# Working notes: rescaling Zernike coefficients when a KrF lens is stopped from NA 0.8 to NA 0.6

## Conventions and setting

I write the wavefront error, as an optical path in nm, over the full pupil as a finite sum

$$W(\rho,\theta)=\sum_{n,m} a_n^m\,R_n^m(\rho)\cos m\theta ,\qquad 0\le\rho\le 1,$$

with $m\ge 0$ and $n-m$ even and non-negative. Sine terms obey the same radial algebra. The radial polynomials are

$$R_n^m(\rho)=\sum_{s=0}^{(n-m)/2}\frac{(-1)^s\,(n-s)!}{s!\,\left(\frac{n+m}{2}-s\right)!\,\left(\frac{n-m}{2}-s\right)!}\,\rho^{\,n-2s}.$$

The $a_n^m$ are the *unnormalised* coefficients. The *rms-normalised* coefficients $c_n^m$ belong to the same wavefront and are defined by

$$a_n^m=\nu_n^m c_n^m,\qquad \nu_n^m=\sqrt{(2-\delta_{m0})(n+1)} .$$

With this choice each function $\nu_n^m R_n^m\cos m\theta$ has mean square 1 over the unit disk.

My premises for the stop are these:

- The pupil is circular and the stop closes concentrically.
- The pupil radius is proportional to the sine of the image-side angle, and the image-side refractive index is fixed.
- The wavelength and the reference sphere stay the same, so the path error at each remaining pupil point is unchanged.

The new pupil radius is then the fraction $\varepsilon=\mathrm{NA}_{\rm new}/\mathrm{NA}_{\rm old}$ of the old one, here 0.75. The new wavefront, on its own unit disk, is $\tilde W(\rho,\theta)=W(\varepsilon\rho,\theta)$. A tilde marks every quantity of the reduced pupil.

The model lens has two rms-normalised coefficients, both assumed: $c_4^0$ = 2 nm and $c_6^0$ = 1 nm. All others are zero. Since $m=0$ throughout the example, I drop that index in the numbers.

The rule I want to use, proved further down, is

$$\tilde a_n^m=\sum_{N=n,n+2,\dots}T_{nN}\,a_N^m,\qquad T_{nN}=R_N^n(\varepsilon)-R_N^{n+2}(\varepsilon),\qquad R_N^{N+2}\equiv 0 .$$

For the orders in the example, the explicit polynomials give

$$T_{44}=\varepsilon^4,\quad T_{24}=3\varepsilon^4-3\varepsilon^2,\quad T_{04}=2\varepsilon^4-3\varepsilon^2+1,$$

$$T_{66}=\varepsilon^6,\quad T_{46}=5\varepsilon^6-5\varepsilon^4,\quad T_{26}=9\varepsilon^6-15\varepsilon^4+6\varepsilon^2,\quad T_{06}=5\varepsilon^6-10\varepsilon^4+6\varepsilon^2-1 .$$

## First attempt (WRONG: the rule used in this section is false)

My list holds Zernike coefficients, and the rule turns Zernike coefficients into Zernike coefficients. So I put the list straight in:

$$\tilde c_n=\sum_{N}T_{nN}\,c_N\qquad\text{(wrong)}.$$

For the fourth order this reads

$$\tilde c_4=\varepsilon^4c_4+(5\varepsilon^6-5\varepsilon^4)\,c_6\qquad\text{(wrong)},$$

and the other orders follow in the same way. I obtain:

| Order $n$ | $\tilde c_n$ from the wrong rule (nm) |
|---|---|
| 0 | -0.0085 |
| 2 | -1.2458 |
| 4 | -0.0593 |
| 6 | 0.1780 |

From the root of the sum of squares for $n\ge 2$, I conclude that the stopped-down lens has an rms wavefront error of 1.26 nm. This is the wrong answer.

## The symptom

Closing the stop leaves the pupil centre where it was, so $\tilde W(0)=W(0)$. The explicit polynomial gives $R_n^0(0)=(-1)^{n/2}$, and therefore

$$W(0)=\sum_n(-1)^{n/2}\sqrt{n+1}\;c_n .$$

The original coefficients give 1.826 nm. The coefficients of my attempt, with the piston term $n=0$ included, give 1.546 nm. The same point of the same wavefront has acquired two values.

The rms disagrees too. I take the original wavefront and integrate it directly over the reduced pupil,

$$\sigma^2=2\int_0^1W(\varepsilon\rho)^2\rho\,d\rho-\left(2\int_0^1W(\varepsilon\rho)\,\rho\,d\rho\right)^2 ,$$

which gives $\sigma$ = 1.58 nm, against 1.26 nm from the attempt. This integral uses no rescaling rule, so the fault lies in the rescaled coefficients.

## The faulty line

The faulty line is $\tilde c_n=\sum_N T_{nN}c_N$. The numbers $T_{nN}$ are expansion coefficients of $R_N^m(\varepsilon\rho)$ in the functions $R_n^m(\rho)$. My $c_N$ multiply different functions, $\nu_N^mR_N^m$, and the factor $\nu_N^m$ changes with the order. A sum that mixes orders cannot ignore it.

The diagonal hides the slip. For $N=n$ the factors before and after rescaling are equal and cancel, so $\tilde c_6=\varepsilon^6c_6$ is right in the attempt as well. A check on the highest order present would have passed.

## The mended derivation

**Step 1: a moment integral.** Put $t=\rho^2$ and $p=(n-m)/2$. Expanding $(t-1)^p$ by the binomial theorem and differentiating term by term reproduces the explicit polynomial, so

$$R_n^m(\rho)=\frac{t^{-m/2}}{p!}\,\frac{d^p}{dt^p}\left[t^{(n+m)/2}(t-1)^p\right].$$

Let $k\ge m$ with $k-m$ even. Then

$$\int_0^1\rho^kR_n^m(\rho)\,\rho\,d\rho=\frac{1}{2\,p!}\int_0^1t^{(k-m)/2}\,\frac{d^p}{dt^p}\left[t^{(n+m)/2}(t-1)^p\right]dt .$$

I integrate by parts $p$ times. The boundary terms vanish, because every derivative of the bracket of order below $p$ keeps a factor $t-1$ and a positive power of $t$. If $k<n$, the $p$-th derivative of $t^{(k-m)/2}$ is zero, and so is the integral. If $k\ge n$, what remains is a beta integral:

$$\int_0^1\rho^kR_n^m\,\rho\,d\rho=\frac{1}{2\,p!}\,\frac{\left(\frac{k-m}{2}\right)!}{\left(\frac{k-n}{2}\right)!}\int_0^1t^{(k+m)/2}(1-t)^p\,dt=\frac12\,\frac{\left(\frac{k-m}{2}\right)!\left(\frac{k+m}{2}\right)!}{\left(\frac{k-n}{2}\right)!\left(\frac{k+n}{2}+1\right)!}.$$

Two consequences follow. $R_n^m$ is orthogonal, with weight $\rho$, to every $R_N^m$ with $N<n$. Taking $k=n$ and multiplying by the leading coefficient of $R_n^m$ gives

$$\int_0^1\left[R_n^m(\rho)\right]^2\rho\,d\rho=\frac{1}{2(n+1)} .$$

The angular mean of $\cos^2m\theta$ is 1 for $m=0$ and $1/2$ otherwise, which confirms $\nu_n^m$ as the rms normalisation.

**Step 2: rescaling one polynomial.** $R_N^m(\varepsilon\rho)$ contains the powers $\rho^m,\rho^{m+2},\dots,\rho^N$, so it is a combination of $R_m^m,\dots,R_N^m$. By orthogonality its coefficients are

$$T_{nN}=2(n+1)\int_0^1R_N^m(\varepsilon\rho)\,R_n^m(\rho)\,\rho\,d\rho .$$

I insert the explicit sum for $R_N^m(\varepsilon\rho)$ and use Step 1 with $k=N-2s$. The two factorials containing $m$ cancel. With $A=\frac{N+n}{2}-s$ and $B=\frac{N-n}{2}-s$,

$$T_{nN}=\sum_{s=0}^{(N-n)/2}\frac{(-1)^s(N-s)!}{s!}\,\frac{n+1}{(A+1)!\,B!}\,\varepsilon^{N-2s}.$$

Since $n+1=(A+1)-B$,

$$\frac{n+1}{(A+1)!\,B!}=\frac{1}{A!\,B!}-\frac{1}{(A+1)!\,(B-1)!},$$

where the last term is zero for $B=0$. The first part sums to $R_N^n(\varepsilon)$ and the second to $R_N^{n+2}(\varepsilon)$. This proves the rule for the coefficients $a_n^m$, with the same $T_{nN}$ for every $m$.

**Step 3: the normalisation.** Now I substitute $a_N^m=\nu_N^mc_N^m$ and $\tilde a_n^m=\nu_n^m\tilde c_n^m$. The factor $2-\delta_{m0}$ cancels, because $m$ is the same on both sides, and

$$\boxed{\;\tilde c_n^m=\sum_{N=n,n+2,\dots}\sqrt{\frac{N+1}{n+1}}\,\left[R_N^n(\varepsilon)-R_N^{n+2}(\varepsilon)\right]c_N^m\;}$$

This is the line that replaces the faulty one.

**Step 4: the numbers again.** The conversion $a_n=\sqrt{n+1}\,c_n$ gives $a_4$ = 4.472 nm and $a_6$ = 2.646 nm. The rule then yields $\tilde a_2$ = −2.691 nm, $\tilde a_4$ = −0.4162 nm and $\tilde a_6$ = 0.4709 nm. Dividing by $\sqrt{n+1}$ returns the rms-normalised values in the table below.

The symptom is gone. The centre value from the new coefficients is 1.826 nm, equal to the original one, and their rms is 1.58 nm, equal to the direct integral.

Step 4 is drawn here as the wavefront over the reduced pupil, piston included, rebuilt from the correct coefficients and from those of the wrong rule, for $\varepsilon$ = 0.75, $c_4$ = 2 nm and $c_6$ = 1 nm. The wrong rule puts the wavefront too low at the centre and too high at the rim.

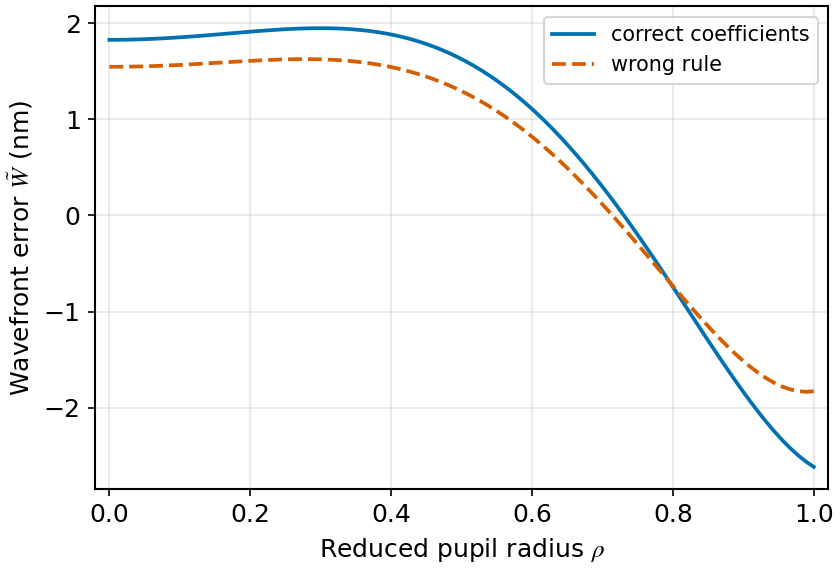

## Size of the error

| Order $n$ | $\tilde c_n$ from the wrong rule (nm) | Correct $\tilde c_n$ (nm) | Wrong rule minus correct (nm) |
|---|---|---|---|
| 0 | -0.0085 | 0.0222 | -0.0307 |
| 2 | -1.2458 | -1.5538 | 0.3080 |
| 4 | -0.0593 | -0.1861 | 0.1268 |
| 6 | 0.1780 | 0.1780 | 0 |

These values belong to the model lens with its two assumed coefficients.

In the attempt, each contribution from order $N$ to a lower order $n$ is multiplied by $\sqrt{(n+1)/(N+1)}<1$ relative to its correct value. For $n=4$ the contributions of $c_4$ and $c_6$ have opposite signs. The first is right and the second is too weak, so the attempt cancels too much of the larger, negative contribution. The correct magnitude of $\tilde c_4$ is 3.14 times the wrong one.

The total rms without piston is 1.58 nm, and the attempt understates it by 20.0 %. If the $n=2$ term is removed by refocusing, represented here as setting $\tilde c_2=0$, the remaining rms is 0.258 nm. The attempt gives 0.188 nm, which is too low by 27.2 %.

The wrong and the correct wavefront differ, apart from piston, by an rms of 0.333 nm over the reduced pupil. That difference comes entirely from the omitted factors $\sqrt{(N+1)/(n+1)}$.